## Appendix A. Acceptance and beam expansion of an asymmetrically cut crystal

### A.1 Geometry and premises

A perfect crystal fills the half-space $z>0$, with vacuum at $z<0$. Vectors are written by their components $(x,z)$ in the plane of incidence. A monochromatic wave of wavelength $\lambda$, wave number $k=2\pi/\lambda$ and time dependence $e^{-i\omega t}$ is reflected by lattice planes of spacing $d$, whose normal lies in that plane. The Bragg angle is defined by $2d\sin\theta_B=\lambda$.

The lattice planes are inclined to the surface by an angle $\varphi$, with $|\varphi|<\theta_B<\pi/2$. The nominal glancing angles of incidence and exit, measured from the surface, are $\alpha=\theta_B-\varphi$ and $\beta=\theta_B+\varphi$. We define

$$\gamma_0=\sin\alpha,\qquad \gamma_h=\sin\beta,\qquad b=\frac{\gamma_0}{\gamma_h}. \tag{A1}$$

In this convention the asymmetry factor $b$ is positive, the symmetric cut has $b=1$, and $\varphi>0$ gives $b<1$. Expanding the two sines and solving for $\varphi$ gives the cut required for a chosen $b$:

$$\tan\varphi=\frac{1-b}{1+b}\tan\theta_B. \tag{A2}$$

The reciprocal-lattice vector of the reflection, of length $2\pi/d$, is the difference of the nominal exit and incident wave vectors:

$$\mathbf h=k(\cos\beta,-\sin\beta)-k(\cos\alpha,\sin\alpha)=-2k\sin\theta_B\,(\sin\varphi,\cos\varphi). \tag{A3}$$

The actual glancing angles are written $\alpha+\delta_{\rm in}$ and $\beta+\delta_{\rm out}$. The derivation rests on four premises.

1. The electrons, of density $n(\mathbf r)$, scatter as free charges without absorption. The susceptibility is then $\chi=-ne^2/(\varepsilon_0m_e\omega^2)=-r_e\lambda^2n/\pi$, where $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$.
2. Two waves are retained, the incident and the Bragg-reflected one, together with the Fourier components $0$ and $\pm\mathbf h$ of $\chi$.
3. The electric field points along $y$, normal to the plane of incidence ($\sigma$ polarisation).
4. The wave equation is taken to first order in the susceptibility and the angular deviations, with $|\chi|\ll\gamma_0^2,\gamma_h^2$, with $|\delta_{\rm in}|\ll\gamma_0,\cos\theta_B$ and with $|\delta_{\rm out}|\ll\gamma_h$. Second derivatives of the wave amplitudes are dropped, and the specular reflection from the surface is omitted.

A rigid shift of the lattice multiplies the reflected amplitude by a constant phase factor, so we may place a maximum of the retained susceptibility at the origin:

$$\chi(\mathbf r)=\chi_0+2\chi_h\cos(\mathbf h\cdot\mathbf r),\qquad \chi_0=-\frac{r_e\lambda^2F_0}{\pi V},\qquad \chi_h=\frac{r_e\lambda^2|F_h|}{\pi V}. \tag{A4}$$

Here $V$ is the volume of the unit cell, $F_h=\int_V n\,e^{-i\mathbf h\cdot\mathbf r}\,d^3r$ is its structure factor, and $F_0$ is its number of electrons. Thus $\chi_0<0$ and $\chi_h>0$.

### A.2 Coupled amplitude equations

Neither the field nor the susceptibility (A4) depends on $y$. The field therefore has zero divergence, and Maxwell's equations reduce to $\nabla^2E+k^2(1+\chi)E=0$. With the incident wave vector $\mathbf k_0=k(\cos(\alpha+\delta_{\rm in}),\sin(\alpha+\delta_{\rm in}))$, we write

$$E=A_0(z)\,e^{i\mathbf k_0\cdot\mathbf r}+A_h(z)\,e^{i(\mathbf k_0+\mathbf h)\cdot\mathbf r}. \tag{A5}$$

The Laplacian of the second term contains $|\mathbf k_0+\mathbf h|^2$. From (A3) and $\alpha+\varphi=\theta_B$,

$$|\mathbf k_0+\mathbf h|^2-k^2=4k^2\sin\theta_B\,[\sin\theta_B-\sin(\theta_B+\delta_{\rm in})]\simeq-2k^2\delta_{\rm in}\sin2\theta_B.$$

The derivatives of the amplitudes are of first order, so the normal wave-vector components that multiply them take their nominal values $k\gamma_0$ and $-k\gamma_h$. Collecting the coefficients of the two exponentials gives

$$\begin{aligned}
\frac{dA_0}{dz}&=\frac{ik}{2\gamma_0}\left[\chi_0A_0+\chi_hA_h\right],\\
\frac{dA_h}{dz}&=-\frac{ik}{2\gamma_h}\left[\chi_hA_0+(\chi_0+2\delta_{\rm in}\sin2\theta_B)A_h\right].
\end{aligned} \tag{A6}$$

The same equations hold in the vacuum with $\chi_0=\chi_h=0$. They are of first order with bounded coefficients, so both amplitudes are continuous at the surface.

The energy flux along $z$, averaged over a lattice period, is proportional to

$$J=\gamma_0|A_0|^2-\gamma_h|A_h|^2.$$

By (A6), each of $\gamma_0|A_0|^2$ and $\gamma_h|A_h|^2$ has the derivative $-k\chi_h\,\mathrm{Im}(A_0^*A_h)$, so $J$ is independent of depth. The two terms are the incident and reflected powers per unit surface area. With $X=A_h(0)/A_0(0)$, the power reflectivity is therefore

$$R=\frac{\gamma_h}{\gamma_0}|X|^2=\frac{|X|^2}{b}. \tag{A7}$$

### A.3 Reflection curve

Inside the crystal (A6) has constant coefficients. For a mode in which both amplitudes vary as $e^{iksz/2}$, with ratio $X$, it becomes

$$\gamma_0s=\chi_0+\chi_hX,\qquad -\gamma_hsX=\chi_h+(\chi_0+2\delta_{\rm in}\sin2\theta_B)X. \tag{A8}$$

Eliminating $s$ leaves

$$\chi_hX^2+\left[(1+b)\chi_0+2b\,\delta_{\rm in}\sin2\theta_B\right]X+b\chi_h=0.$$

We substitute $X=\sqrt b\,Y$, so that $R=|Y|^2$, and divide by $b\chi_h$:

$$Y^2+2\eta Y+1=0,\qquad \eta=\frac{(1+b)\chi_0+2b\,\delta_{\rm in}\sin2\theta_B}{2\sqrt b\,\chi_h}. \tag{A9}$$

The parameter $\eta$ is real, and the product of the two roots is 1. The root is selected by requiring that the field stay bounded and that no energy arrive from the depth of the crystal.

For $|\eta|<1$ the roots are complex conjugates of unit modulus. The bounded mode has $\mathrm{Im}\,s>0$, which by the first of equations (A8) means $\mathrm{Im}\,Y>0$. Hence

$$Y=-\eta+i\sqrt{1-\eta^2}=e^{i\psi},\qquad \psi=\arccos(-\eta). \tag{A10}$$

For $|\eta|>1$ both roots are real and both modes propagate. Their flux is $J=\gamma_0|A_0|^2(1-Y^2)$, so the mode that carries energy inward is the one with $|Y|<1$. The two cases together give

$$R(\eta)=\begin{cases}1, & |\eta|\le1,\\[2pt] \left(|\eta|-\sqrt{\eta^2-1}\right)^2, & |\eta|>1.\end{cases} \tag{A11}$$

### A.4 Angular acceptance

We define the acceptance $w_{\rm in}$ as the full range of incidence angles on the plateau of total reflection, $-1\le\eta\le1$. The symmetric Darwin width $w$ is the value of this range at $b=1$. By (A9), $\eta$ is linear in $\delta_{\rm in}$ with slope $\sqrt b\,\sin2\theta_B/\chi_h$. Dividing the interval $\Delta\eta=2$ by this slope gives

$$w_{\rm in}=\frac{w}{\sqrt b},\qquad w=\frac{2\chi_h}{\sin2\theta_B}. \tag{A12}$$

The centre of the plateau, $\eta=0$, is displaced from the nominal incidence angle by

$$\delta_c=\frac{|\chi_0|\,(1+b)}{2b\sin2\theta_B}, \tag{A13}$$

and $\eta=2(\delta_{\rm in}-\delta_c)/w_{\rm in}$. Since $R$ depends on angle and cut through $\eta$ alone, the whole curve is stretched about its centre by $1/\sqrt b$. In particular, (A11) gives $R=1/2$ at $|\eta|=3/(2\sqrt2)$, so the full width at half maximum is $3w_{\rm in}/(2\sqrt2)$.

### A.5 Angular range of the emitted beam

Along the surface, the reflected term of (A5) has the wave number $k_{0x}+h_x$. The outgoing vacuum wave must match it and has total wave number $k$. With $h_x$ from (A3),

$$\cos(\beta+\delta_{\rm out})=\cos(\alpha+\delta_{\rm in})+\cos\beta-\cos\alpha.$$

Differentiation at fixed wavelength gives

$$\sin(\beta+\delta_{\rm out})\,d\delta_{\rm out}=\sin(\alpha+\delta_{\rm in})\,d\delta_{\rm in}. \tag{A14}$$

The two deviations vanish together, so to first order $\delta_{\rm out}=b\,\delta_{\rm in}$. The plateau is thus mapped onto a range of exit angles centred at $\delta_{\rm out}=b\,\delta_c$, of width

$$w_{\rm out}=b\,w_{\rm in}=w\sqrt b. \tag{A15}$$

It follows that $w_{\rm in}w_{\rm out}=w^2$ for every cut.

### A.6 Beam width and the conserved product

A beam of finite width is a superposition of plane waves with different tangential wave numbers $q=k\cos(\alpha+\delta_{\rm in})$. Let its central value $q_c$ lie inside the plateau, and write the incident field on the surface as $e^{iq_cx}u(x)$, with

$$u(x)=\int\tilde u(p)\,e^{ipx}\,dp,\qquad p=q-q_c.$$

Let the envelope, in modulus and phase, have the form $u(x)=U(x/L)$, where $L$ is the length of the footprint and $U$ is a smooth, localised function independent of $L$. Changing the variable to $x/L$ gives $\tilde u(p)=L\,\tilde U(pL)$, so the width of the spectrum is proportional to $1/L$. We take the limit of a long footprint at fixed $U$ and fixed central $|\eta|<1$, in which the phase $\psi$ can be expanded to first order in $p$. Each component is reflected with the factor $X=\sqrt b\,e^{i\psi}$, so the reflected envelope is

$$\sqrt b\,e^{i\psi(q_c)}\int\tilde u(p)\,e^{ip(x+d\psi/dq)}\,dp=\sqrt b\,e^{i\psi(q_c)}\,u(x-x_s),$$

where $x_s=-d\psi/dq$. Using $d\psi/d\eta=1/\sqrt{1-\eta^2}$ from (A10), $d\eta/d\delta_{\rm in}=2/w_{\rm in}$ and $dq/d\delta_{\rm in}=-k\gamma_0$, we find

$$x_s=\frac{\lambda}{\pi\gamma_0w_{\rm in}\sqrt{1-\eta^2}}. \tag{A16}$$

The reflected footprint is a displaced copy of the incident one. The displacement does not depend on $L$, so $x_s/L\to0$ in the limit taken. The beam widths at the crystal, measured in the plane of incidence and perpendicular to each beam, are the projections $S_{\rm in}=L\gamma_0$ and $S_{\rm out}=L\gamma_h$ of the same length. Therefore

$$S_{\rm out}=\frac{S_{\rm in}}{b}. \tag{A17}$$

Now let the illumination be an incoherent sum of such beams, with a common footprint and with directions that fill the plateau. Equations (A12), (A15) and (A17) give, under premises 1–4 and for a long footprint,

$$\boxed{\;w_{\rm in}=\frac{w}{\sqrt b},\qquad w_{\rm out}=w\sqrt b,\qquad S_{\rm out}=\frac{S_{\rm in}}{b},\qquad S_{\rm out}w_{\rm out}=S_{\rm in}w_{\rm in}\;} \tag{A18}$$

The last equality is the integrated form of (A14) multiplied by $L$, so it expresses the matching of wave numbers along the surface. On the plateau the power per unit beam cross-section changes by $|X|^2=b$ while the width changes by $1/b$, which conserves the power. The angular range also changes by $b$, so the power per unit cross-section and per unit angle is unchanged.

### A.7 Illustration: a Si 220 expander for topography

Take $b$ = 0.05, $\lambda$ = 0.154 nm and an incident width $S_{\rm in}$ = 0.5 mm. Silicon is represented by a non-absorbing model crystal with the diamond structure and $Z$ = 14 electrons per atom. Its lattice constant is assumed to be $a$ = 0.54 nm, and its atomic scattering factor for the 220 reflection, thermal motion included, is assumed to be $f$ = 8.5. The results below belong to this model.

The cubic cell has $V=a^3$, and the plane spacing is $d=a/\sqrt8$. Its eight atoms occupy the face-centred cubic sites and those sites shifted by $(1/4,1/4,1/4)a$. For each of them the 220 phase is a multiple of $2\pi$, so $|F_h|=8f$, while $F_0=8Z$. Equation (A4) gives $\chi_0$ = −1.51 × 10⁻⁵ and $\chi_h$ = 9.19 × 10⁻⁶.

| Quantity | Relation | Value |
|---|---|---|
| Bragg angle $\theta_B$ | $2d\sin\theta_B=\lambda$ | 23.79° |
| Inclination $\varphi$ of the planes | (A2) | 21.74° |
| Incidence angle $\alpha$ | $\theta_B-\varphi$ | 2.04° |
| Exit angle $\beta$ | $\theta_B+\varphi$ | 45.53° |
| Symmetric Darwin width $w$ | (A12) | 24.9 µrad |
| Acceptance $w_{\rm in}$ | (A12) | 111 µrad |
| Shift $\delta_c$ of the plateau | (A13) | 215 µrad |
| Emitted range $w_{\rm out}$ | (A15) | 5.57 µrad |
| Footprint $L$ | $S_{\rm in}/\gamma_0$ | 14.0 mm |
| Displacement $x_s$ at $\eta=0$ | (A16) | 12.3 µm |
| Exit width $S_{\rm out}$ | (A17) | 10 mm |

The small ratios of premise 4 that involve the incidence angle are $|\chi_0|/\gamma_0^2$ = 0.012 and, at the upper edge of the plateau, $\delta_{\rm in}/\gamma_0$ = 0.0076. At the centre of the plateau $x_s/L$ = 8.8 × 10⁻⁴.

The model expander accepts 4.47 times the symmetric Darwin width and emits into a range narrower than that width by the same factor. It widens the beam 20 times and supplies the specimen with a field 10 mm wide, while the product of width and angular range is 55.7 nm rad both before and after the reflection.

The edge of total reflection moves from 12.4 µrad for the symmetric cut out to 55.7 µrad on the incidence side of the expander, and in to 2.78 µrad on its exit side. The figure shows (A11) for the model crystal at $\lambda$ = 0.154 nm against the distance from the plateau centre, $|\delta_{\rm in}-\delta_c|$ for incidence and $|\delta_{\rm out}-b\,\delta_c|$ for exit, so each plateau ends at half its full width. On the logarithmic axis the two curves for $b$ = 0.05 are copies of the curve for $b=1$, shifted equally in opposite directions, which expresses $w_{\rm in}w_{\rm out}=w^2$.

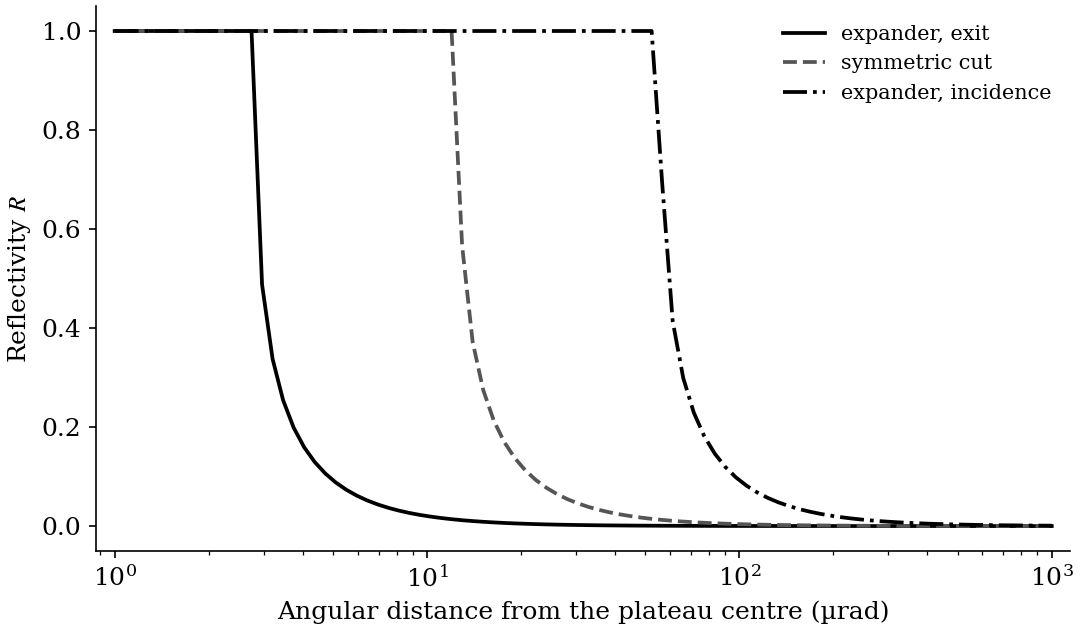

